# Overlapping resonances in one continuum and the Friedrich–Wintgen bound state

**Problem.** $N$ discrete levels autoionise into one continuum. (a) Find the phase shift. (b) Find the photoionisation cross section. (c) Locate the resonance poles and prove that the sum of their widths is conserved. (d) Find when two coupled levels give a state of zero width. (e) Extend the result to an interloper in a Rydberg series. (f) Evaluate it for a model of H₂.

## Premises and conventions

**P1 (states).** The state space is spanned by $N$ orthonormal discrete states $|a\rangle$ and one continuum $|\epsilon\rangle$ orthogonal to them, with $\langle\epsilon|\epsilon'\rangle=\delta(\epsilon-\epsilon')$. There is no other decay channel. The Hamiltonian has the real matrix elements

$$\langle a|H|b\rangle=h_{ab},\qquad \langle\epsilon|H|a\rangle=w_a,\qquad \langle\epsilon|H|\epsilon'\rangle=\epsilon\,\delta(\epsilon-\epsilon').$$

The basis energies are $e_a=h_{aa}$ and the basis widths are $\gamma_a=2\pi w_a^2$.

**P2 (flat continuum).** The $w_a$ do not depend on $\epsilon$. Continuum integrals run over the whole real axis with symmetric limits, so that the principal value $\mathcal P\int d\epsilon/(E-\epsilon)$ is zero.

**P3 (asymptotic form).** At large electron distance $r$ the discrete states vanish and the continuum function is $A_\epsilon\sin\theta_\epsilon(r)$. Amplitude and phase are smooth in $\epsilon$, and $\tau=\partial\theta_\epsilon/\partial\epsilon\to+\infty$ as $r\to\infty$.

**P4 (absorption).** Weak light acts on an initial state $|g\rangle$ through the dipole component $\mu$. The moments $d_a=\langle a|\mu|g\rangle$ and $d_c=\langle\epsilon|\mu|g\rangle\neq0$ are real and constant. By the golden rule the cross section into an energy-normalised eigenstate is $\sigma=C|\langle\Psi_E|\mu|g\rangle|^2$, and $C$ is taken as constant. The bare continuum gives $\sigma_0=Cd_c^2$.

Widths are full widths in energy units. A complex energy $z=\mathcal E-iW/2$ has the time factor $e^{-izt/\hbar}$, so its population decays as $e^{-Wt/\hbar}$.

**Prediagonalisation.** The real symmetric matrix $h$ has real eigenvalues $E_n$ and an orthogonal matrix $O$ of eigenvectors. The prediagonalised states $|n\rangle=\sum_aO_{an}|a\rangle$ have the couplings and moments

$$V_n=\sum_aO_{an}w_a,\qquad D_n=\sum_aO_{an}d_a .$$

Their widths and profile indices are defined by

$$\Gamma_n=2\pi V_n^2,\qquad q_n=\frac{D_n}{\pi V_nd_c}.\tag{1}$$

An orthogonal transformation preserves the length of the column vector $w=(w_a)$, so

$$\sum_n\Gamma_n=\sum_a\gamma_a\equiv\Gamma_{\rm t}.\tag{2}$$

If several $E_n$ coincide, their eigenvectors can be rotated so that at most one has $V_n\ne0$. A level with $V_n=0$ is decoupled from the continuum and is treated in part (d). Parts (a) and (b) therefore take the $E_n$ distinct and the $V_n$ nonzero.

## (a) The phase shift

**Step 1: the coupled equations.** Expand an eigenstate of energy $E\ne E_n$ as

$$|\Psi_E\rangle=\sum_n\alpha_n|n\rangle+\int\beta(\epsilon)\,|\epsilon\rangle\,d\epsilon .$$

Projecting $(E-H)|\Psi_E\rangle=0$ on $\langle n|$ and on $\langle\epsilon|$ gives

$$(E-E_n)\,\alpha_n=V_n\int\beta\,d\epsilon,\qquad (E-\epsilon)\,\beta(\epsilon)=\sum_nV_n\alpha_n\equiv X .\tag{3}$$

**Step 2: the continuum amplitude.** By P2, $X$ does not depend on $\epsilon$. Since $(E-\epsilon)\,\delta(E-\epsilon)=0$, the general solution of the second equation is

$$\beta(\epsilon)=X\,\frac{\mathcal P}{E-\epsilon}+Z\,\delta(E-\epsilon),$$

with a constant $Z$. The principal value integrates to zero, so $\int\beta\,d\epsilon=Z$. The first equation of (3) then gives

$$\alpha_n=\frac{ZV_n}{E-E_n},\qquad X=\frac{Z}{\pi}K(E),\qquad K(E)\equiv\sum_n\frac{\Gamma_n/2}{E-E_n}.\tag{4}$$

**Step 3: the wave at large distance.** As $\tau\to\infty$, rapid oscillation removes the contribution to the principal-value integral from outside a small neighbourhood of $\epsilon=E$ (Riemann–Lebesgue lemma). Inside it put $x=\epsilon-E$ and $\theta_\epsilon=\theta_E+\tau x$. The term $\sin\theta_E\cos(\tau x)/x$ is odd in $x$ and drops out, which leaves

$$\mathcal P\!\int\frac{A_\epsilon\sin\theta_\epsilon}{E-\epsilon}\,d\epsilon\to-A_E\cos\theta_E\int_{-\infty}^{\infty}\frac{\sin\tau x}{x}\,dx=-\pi A_E\cos\theta_E .$$

Adding the delta-function term and using (4),

$$\Psi_E\to ZA_E\,(\sin\theta_E-K\cos\theta_E).$$

**Step 4: phase and normalisation.** The delta function in $\langle\Psi_E|\Psi_{E'}\rangle$ comes from the region of large $r$. An energy-normalised wave therefore has the same amplitude $A_E$ as the bare continuum, and can be written $A_E\sin(\theta_E+\Delta)$. Comparing the coefficients of $\sin\theta_E$ and $\cos\theta_E$ gives $Z=\cos\Delta$ and $-ZK=\sin\Delta$. Hence

$$\boxed{\tan\Delta=-\sum_n\frac{\Gamma_n/2}{E-E_n}}\tag{5}$$

The tangents of the single-level phases add. Every term of $K$ decreases with $E$, so $d\Delta/dE=-K'/(1+K^2)>0$. On the continuous branch with $\Delta(-\infty)=0$, the phase passes an odd multiple of $\pi/2$ at each $E_n$ and ends at $N\pi$.

## (b) The cross section

By P4 the transition amplitude is the sum of a continuum part and the discrete parts:

$$\langle\Psi_E|\mu|g\rangle=d_c\int\beta\,d\epsilon+\sum_n\alpha_nD_n=\cos\Delta\left[d_c+\sum_n\frac{V_nD_n}{E-E_n}\right].$$

Definition (1) gives $V_nD_n=\pi V_n^2q_nd_c=q_n(\Gamma_n/2)\,d_c$. Squaring the amplitude yields

$$\boxed{\sigma=\sigma_0\cos^2\Delta\left[1+\sum_nq_n\frac{\Gamma_n/2}{E-E_n}\right]^2}\tag{6}$$

For one level put $\eta=2(E-E_1)/\Gamma_1$. Then $\cos^2\Delta=\eta^2/(1+\eta^2)$ and the bracket is $1+q_1/\eta$, so (6) becomes the Fano profile $\sigma_0(q_1+\eta)^2/(1+\eta^2)$.

To remove the apparent singularities for general $N$, define the polynomials

$$P=\prod_n(E-E_n),\qquad P_n=\frac{P}{E-E_n},$$

$$Q=\sum_n\frac{\Gamma_n}{2}P_n,\qquad L=P+\sum_nq_n\frac{\Gamma_n}{2}P_n .$$

Then $K=Q/P$, $\cos^2\Delta=P^2/(P^2+Q^2)$, and the bracket in (6) is $L/P$. Therefore

$$\sigma=\sigma_0\,\frac{L^2}{P^2+Q^2}.\tag{7}$$

At $E=E_n$ one has $P=0$, $Q=(\Gamma_n/2)P_n\neq0$ and $L=q_nQ$. The cross section is thus finite there, with

$$\sigma(E_n)=\sigma_0q_n^2 .\tag{8}$$

Both $L$ and $P$ have degree $N$ and leading coefficient 1, while $Q$ has degree $N-1$. It follows that $\sigma$ has at most $N$ zeros and tends to $\sigma_0$ far from the levels.

## (c) The poles and the sum of their widths

**Step 1: the scattering matrix.** From (5),

$$S=e^{2i\Delta}=\frac{1+i\tan\Delta}{1-i\tan\Delta}=\frac{1-iK}{1+iK}=\frac{P-iQ}{P+iQ}.$$

Since $P$ and $Q$ have no common zero, the poles of $S$ are the $N$ zeros of $P+iQ$. Write them as $z_k=\mathcal E_k-iW_k/2$, which defines the pole widths $W_k$.

**Step 2: an equivalent eigenvalue problem.** Define

$$H_{\rm eff}=h-i\pi\,ww^{\mathsf T}.\tag{9}$$

The matrix determinant lemma states that $\det(M+xy^{\mathsf T})=\det M\,(1+y^{\mathsf T}M^{-1}x)$ for invertible $M$. Apply it with $M=z-h$, whose determinant is $P(z)$. In the eigenbasis of $h$ one finds $\pi w^{\mathsf T}(z-h)^{-1}w=K(z)$, so

$$\det(z-H_{\rm eff})=P(z)\,[1+iK(z)]=P(z)+iQ(z).\tag{10}$$

The poles are therefore the eigenvalues of $H_{\rm eff}$. Being an identity between polynomials, (10) also holds when levels coincide or couplings vanish, and the $z_k$ then denote these eigenvalues.

**Step 3: the meaning of the pole widths.** For real $E$, (10) gives $P+iQ=\prod_k(E-z_k)$ and $P-iQ=\prod_k(E-z_k^*)$. The denominator of (7) is then $\prod_k[(E-\mathcal E_k)^2+W_k^2/4]$, and the logarithmic derivative of $S$ gives

$$\frac{d\Delta}{dE}=\sum_k\frac{W_k/2}{(E-\mathcal E_k)^2+W_k^2/4}.$$

Each pole with $W_k>0$ contributes to $d\Delta/dE$ a Lorentzian of full width $W_k$ and area $\pi$.

**Step 4: the sum rule.** The sum of the eigenvalues of a matrix is its trace, so $\sum_kz_k=\operatorname{tr}h-i\pi w^{\mathsf T}w$. The real part gives $\sum_k\mathcal E_k=\sum_ae_a$. The imaginary part, with (2), gives

$$\boxed{\sum_kW_k=\sum_n\Gamma_n=\sum_a\gamma_a=\Gamma_{\rm t}}\tag{11}$$

The total does not contain $h$. Shifting the levels or changing their mutual couplings at fixed $w$ redistributes the width among the poles and conserves its sum.

**Step 5: bounds on each width.** Let $H_{\rm eff}c=z_kc$ with $c^\dagger c=1$. Then $z_k=c^\dagger hc-i\pi|w^{\mathsf T}c|^2$. The first term is real, so

$$W_k=2\pi\,|w^{\mathsf T}c|^2 .\tag{12}$$

Together with (11) this gives $0\le W_k\le\Gamma_{\rm t}$.

## (d) The state of zero width

**Step 1: the general criterion.** If $W_k=0$, (12) gives $w^{\mathsf T}c=0$, and the eigenvalue equation of (9) reduces to $hc=z_kc$. Conversely, an eigenvector of $h$ orthogonal to $w$ is an eigenvector of $H_{\rm eff}$ with a real eigenvalue. A width therefore vanishes if and only if some $c\neq0$ satisfies

$$hc=E_{\rm B}c,\qquad w^{\mathsf T}c=0 .\tag{13}$$

For the state $|\chi\rangle=\sum_ac_a|a\rangle$, P1 then gives

$$H|\chi\rangle=\sum_a(hc)_a|a\rangle+(w^{\mathsf T}c)\int|\epsilon\rangle\,d\epsilon=E_{\rm B}|\chi\rangle .$$

This is a normalisable eigenstate of the full Hamiltonian at an energy inside the continuum. It is bound because the decay amplitudes $w_ac_a$ of its components cancel.

By (13) it is a prediagonalised level with $V_n=0$. Both $\Gamma_n$ and the product $q_n\Gamma_n/2=V_nD_n/d_c$ vanish, so the level drops out of (5) and (6). By the golden rule it contributes a discrete absorption line $CD_n^2\,\delta(E-E_{\rm B})$, which yields no ions.

**Step 2: the poles of two levels.** Take $N=2$, a direct coupling $h_{12}=V_{12}$ and $w_1w_2\ne0$. Let $s=\pm1$ be the sign of $w_1w_2$, so that $2\pi w_1w_2=s\sqrt{\gamma_1\gamma_2}$. Then

$$H_{\rm eff}=\begin{pmatrix}e_1-\frac i2\gamma_1&V_{12}-\frac i2s\sqrt{\gamma_1\gamma_2}\\ V_{12}-\frac i2s\sqrt{\gamma_1\gamma_2}&e_2-\frac i2\gamma_2\end{pmatrix},$$

and the quadratic secular equation has the roots

$$z_\pm=\frac{e_1+e_2}{2}-\frac{i\Gamma_{\rm t}}{4}\pm\sqrt{\left(\frac{e_1-e_2}{2}-i\,\frac{\gamma_1-\gamma_2}{4}\right)^2+\left(V_{12}-\frac{is}{2}\sqrt{\gamma_1\gamma_2}\right)^2}.\tag{14}$$

For $V_{12}=0$ and $\gamma_1=\gamma_2=\gamma$, the square root is $\frac12\sqrt{(e_1-e_2)^2-\gamma^2}$. Both pole widths equal $\gamma$ when $|e_1-e_2|\ge\gamma$. For overlapping levels, $|e_1-e_2|<\gamma$, they split into $\gamma\pm\sqrt{\gamma^2-(e_1-e_2)^2}$.

**Step 3: the condition.** The second equation of (13) fixes $c\propto(w_2,-w_1)$. The two rows of the first equation become

$$e_1w_2-V_{12}w_1=E_{\rm B}w_2,\qquad V_{12}w_2-e_2w_1=-E_{\rm B}w_1 .$$

Dividing by $w_2$ and by $-w_1$ gives two expressions for the energy:

$$E_{\rm B}=e_1-V_{12}\frac{w_1}{w_2}=e_2-V_{12}\frac{w_2}{w_1}.\tag{15}$$

They agree if and only if $e_1-e_2=V_{12}(w_1^2-w_2^2)/(w_1w_2)$. Multiplying numerator and denominator by $2\pi$ gives the Friedrich–Wintgen condition

$$\boxed{e_1-e_2=V_{12}\,\frac{\gamma_1-\gamma_2}{s\sqrt{\gamma_1\gamma_2}}}\tag{16}$$

Reversing the sign of either basis state reverses both $V_{12}$ and $s$, so (16) does not depend on that convention. Its energies and widths are those before prediagonalisation. If $V_{12}=0$ or $\gamma_1=\gamma_2$, it reduces to $e_1=e_2$.

The trace gives the other pole as $e_1+e_2-E_{\rm B}-i\Gamma_{\rm t}/2$. This pole carries the whole width $\gamma_1+\gamma_2$, and (6) reduces to a single Fano profile of that width.

**Step 4: the approach to zero width.** Shift $e_1$ by $\delta$ from the value that satisfies (16). With $|w|^2=w_1^2+w_2^2$, use the orthonormal states

$$|\!\perp\rangle=\frac{w_2|1\rangle-w_1|2\rangle}{|w|},\qquad |\!\parallel\rangle=\frac{w_1|1\rangle+w_2|2\rangle}{|w|}.$$

The first has no continuum coupling and the second has the width $\Gamma_{\rm t}$. Call their diagonal elements of $h$ $e_\perp$ and $e_\parallel$. The off-diagonal element is

$$u=\frac{w_1w_2(e_1-e_2)-V_{12}(w_1^2-w_2^2)}{|w|^2}=\frac{s\sqrt{\gamma_1\gamma_2}}{\Gamma_{\rm t}}\,\delta .$$

In this basis the secular equation reads

$$z-e_\perp=\frac{u^2}{z-e_\parallel+i\Gamma_{\rm t}/2}.$$

For the root that tends to $E_{\rm B}$, the numerator is of order $\delta^2$, so to this order the denominator may be taken at $\delta=0$. There $z=e_\perp=E_{\rm B}$, and (15) gives the gap

$$f=e_\parallel-e_\perp=e_1+e_2-2E_{\rm B}=\frac{sV_{12}\Gamma_{\rm t}}{\sqrt{\gamma_1\gamma_2}} .$$

The imaginary part of the secular equation gives $W=u^2\Gamma_{\rm t}/(f^2+\Gamma_{\rm t}^2/4)$ to this order. Inserting $u$ and $f$,

$$W=\kappa\,\delta^2+O(\delta^3),\qquad \kappa=\frac{4\gamma_1^2\gamma_2^2}{\Gamma_{\rm t}^3\,(4V_{12}^2+\gamma_1\gamma_2)} .\tag{17}$$

The lifetime $\hbar/W$ diverges as $\delta^{-2}$ on both sides of the condition.

## (e) An interloper in a Rydberg series

**P5 (series).** One discrete state, the interloper $I$, has $w_I\neq0$. The others are series members $m$ with distinct energies $e_m$, with $w_m\ne0$ and with no mutual coupling. Their couplings to the interloper are $h_{Im}=U_m=\rho w_m$, with one constant $\rho\ne0$. The members have no transition moment, and the interloper has the index $q_I=d_I/(\pi w_Id_c)$.

**Step 1: prediagonalisation.** The rows of $hc=Ec$ are

$$(E-e_m)\,c_m=U_mc_I,\qquad (E-e_I)\,c_I=\sum_mU_mc_m .\tag{18}$$

If $c_I$ were zero, the first equations would allow a single nonzero $c_m$, and the last would force it to vanish. Hence $c_I\ne0$, $E\ne e_m$ and $c_m=U_mc_I/(E-e_m)$. The last equation and the normalisation give the energies and the interloper weights $p_n=c_I^2$:

$$E_n-e_I=\sum_m\frac{U_m^2}{E_n-e_m},\qquad p_n=\left[1+\sum_m\frac{U_m^2}{(E_n-e_m)^2}\right]^{-1}.\tag{19}$$

The weights add up to 1 because $O$ is orthogonal.

**Step 2: widths and profile indices.** Since $w_m=U_m/\rho$, the last equation of (18) gives $\sum_mw_mc_m=(E_n-e_I)c_I/\rho$. Define $\Lambda=\rho w_I$ and $E_0=e_I-\Lambda$. Then

$$V_n=w_Ic_I+\sum_mw_mc_m=w_Ic_I\,\frac{E_n-E_0}{\Lambda},\qquad D_n=d_Ic_I .$$

Inserting these in (1),

$$\Gamma_n=\gamma_I\,p_n\left(\frac{E_n-E_0}{\Lambda}\right)^2,\qquad q_n=q_I\,\frac{\Lambda}{E_n-E_0}.\tag{20}$$

The interloper's transition moment is shared among all the levels, and this group of lines is called a complex resonance. The profile index has opposite signs on the two sides of $E_0$.

**Step 3: the bound state.** By (20), a width vanishes when $E_0$ is itself one of the $E_n$. Putting $E_n=E_0=E_{\rm B}$ in (19) gives

$$\sum_m\frac{U_m^2}{E_{\rm B}-e_m}=-\Lambda,\qquad e_I=E_{\rm B}+\Lambda .\tag{21}$$

Between neighbouring members the sum falls monotonically from $+\infty$ to $-\infty$. Each gap therefore contains one solution $E_{\rm B}$, with one corresponding interloper energy. For a single member, $\Lambda=V_{12}w_1/w_2$ and (21) reproduces (15).

Since $d_I^2/d_c^2=\pi\gamma_Iq_I^2/2$, the discrete line of a bound state with interloper weight $p_{\rm B}$ has the area

$$CD_{\rm B}^2=\frac{\pi}{2}\,\sigma_0\,\gamma_I\,q_I^2\,p_{\rm B}.\tag{22}$$

**Range of validity.** Parts (a) to (d) hold under P1–P4 for any ratio of widths to spacings. Equations (14)–(17) also require $N=2$ and $w_1w_2\ne0$, and (17) is the leading term for $\delta\to0$. Part (e) requires P5 in addition.

## (f) Numerical illustration: a complex resonance in a model of H₂

The model is a Rydberg electron bound to a non-rotating H₂⁺ core with vibrational quantum number $v^+$. Its parameters are assumed, so the results belong to the model and not to the real molecule. Energies are expressed as wavenumbers from the $v^+=0$ threshold, and the Rydberg constant is taken as $R_\infty$ = 109737.3 cm⁻¹.

- The continuum has $v^+=0$.
- The series has $v^+=1$, an assumed threshold $T_1$ = 2200 cm⁻¹ and an assumed quantum defect of zero. It consists of the principal quantum numbers $m=22$ to $26$, with $e_m=T_1-R_\infty/m^2$.
- The interloper has principal quantum number 7, $v^+=2$ and an assumed threshold $T_2$ = 4250 cm⁻¹. Its energy $e_I=T_2-R_\infty/\nu^2$ is tuned through the effective quantum number $\nu$.
- The couplings are assumed positive, with $\gamma_m=G/m^3$ and $U_m=U/m^{3/2}$. The assumed strengths are $G$ = 30000 cm⁻¹ and $U$ = 500 cm⁻¹.
- The interloper has an assumed width $\gamma_I$ = 5 cm⁻¹ and an assumed index $q_I$ = 10. The members have no transition moment.

The ratio $U_m/w_m=U\sqrt{2\pi/G}$ is independent of $m$, so P5 holds, with $\Lambda=U\sqrt{\gamma_I/G}$ = 6.45 cm⁻¹.

**The interloper and one member.** First keep the interloper as state 1 and the member $m=24$ as state 2. Then $e_{24}$ = 2009.48 cm⁻¹, $\gamma_2$ = 2.17 cm⁻¹, $V_{12}$ = 4.25 cm⁻¹ and $s=+1$. Condition (16) requires $e_I-e_{24}$ = 3.65 cm⁻¹, which corresponds to $\nu$ = 7.0042. By (15) the bound state lies at $E_{\rm B}-e_{24}$ = −2.80 cm⁻¹.

Equation (17) gives $\kappa$ = 0.0154 cm. The table compares its leading term with the pole widths from (14), all in cm⁻¹.

| $\delta$ | Smaller $W$ | Larger $W$ | $\kappa\delta^2$ |
|---|---|---|---|
| −6 | 0.7008 | 6.4694 | 0.5529 |
| −1 | 0.0165 | 7.1537 | 0.0154 |
| 0 | 0 | 7.1701 | 0 |
| +1 | 0.0142 | 7.1559 | 0.0154 |
| +6 | 0.3239 | 6.8462 | 0.5529 |

In each row the two widths add up to $\gamma_1+\gamma_2$ = 7.1701 cm⁻¹, as (11) requires.

The smaller pole width touches zero at $\delta=0$, just where the larger one rises to the full sum $\gamma_1+\gamma_2$. The figure shows both widths from (14) as the interloper is shifted, with $\gamma_1$ = 5 cm⁻¹, $\gamma_2$ = 2.17 cm⁻¹ and $V_{12}$ = 4.25 cm⁻¹ held fixed. The parabola $\kappa\delta^2$ of (17) follows the smaller width near its zero but misses the asymmetry farther out, where that width is larger for negative than for positive $\delta$.

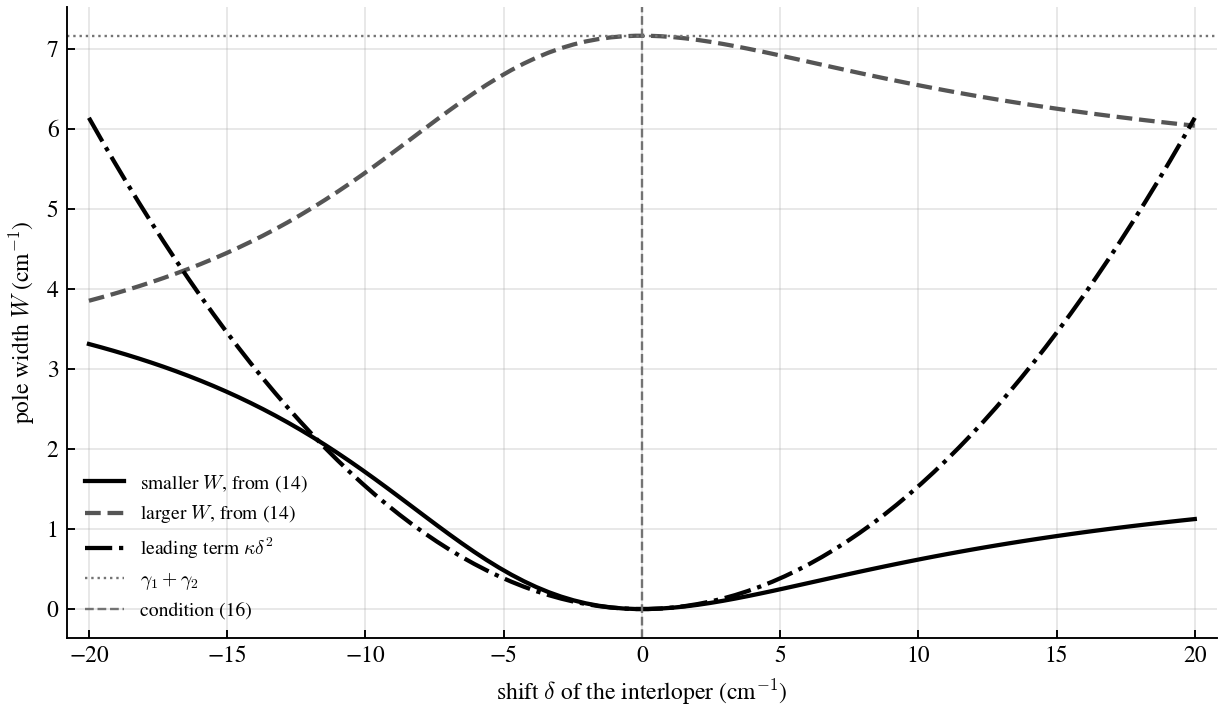

**The interloper and all five members.** The solution of (21) between $m=23$ and $m=24$ is $E_{\rm B}-e_{24}$ = −2.51 cm⁻¹. The other four members thus move the required interloper position to $e_I-e_{24}$ = 3.94 cm⁻¹, or $\nu$ = 7.0046. At this setting (19) and (20) give six prediagonalised levels.

| $n$ | $E_n-e_{24}$ (cm⁻¹) | $p_n$ | $\Gamma_n$ (cm⁻¹) | $q_n$ |
|---|---|---|---|---|
| 1 | -36.82 | 0.015 | 2.176 | -1.88 |
| 2 | -17.89 | 0.043 | 1.221 | -4.20 |
| 3 | -2.51 | 0.247 | 0 | undefined |
| 4 | 5.99 | 0.560 | 4.856 | 7.59 |
| 5 | 16.34 | 0.107 | 4.559 | 3.42 |
| 6 | 28.82 | 0.028 | 3.268 | 2.06 |

The $\Gamma_n$ add up to $\gamma_I+\sum_m\gamma_m$ = 16.08 cm⁻¹. By (11) this is also the total width of the five decaying poles. The profile index is negative below the bound state and positive above it. By (8) the cross section at level 4 is 57.7 times $\sigma_0$.

Level 3 is the Friedrich–Wintgen state. At its energy the five remaining terms of (5) and (6) give $\tan\Delta$ = 0.387 and $\sigma/\sigma_0$ = 3.20, and the ionisation cross section passes smoothly through this point. The state holds the fraction 0.247 of the interloper, so by (22) it absorbs in a discrete line of area $\sigma_0$ × 194 cm⁻¹, although it lies 2007.0 cm⁻¹ above the ionisation threshold.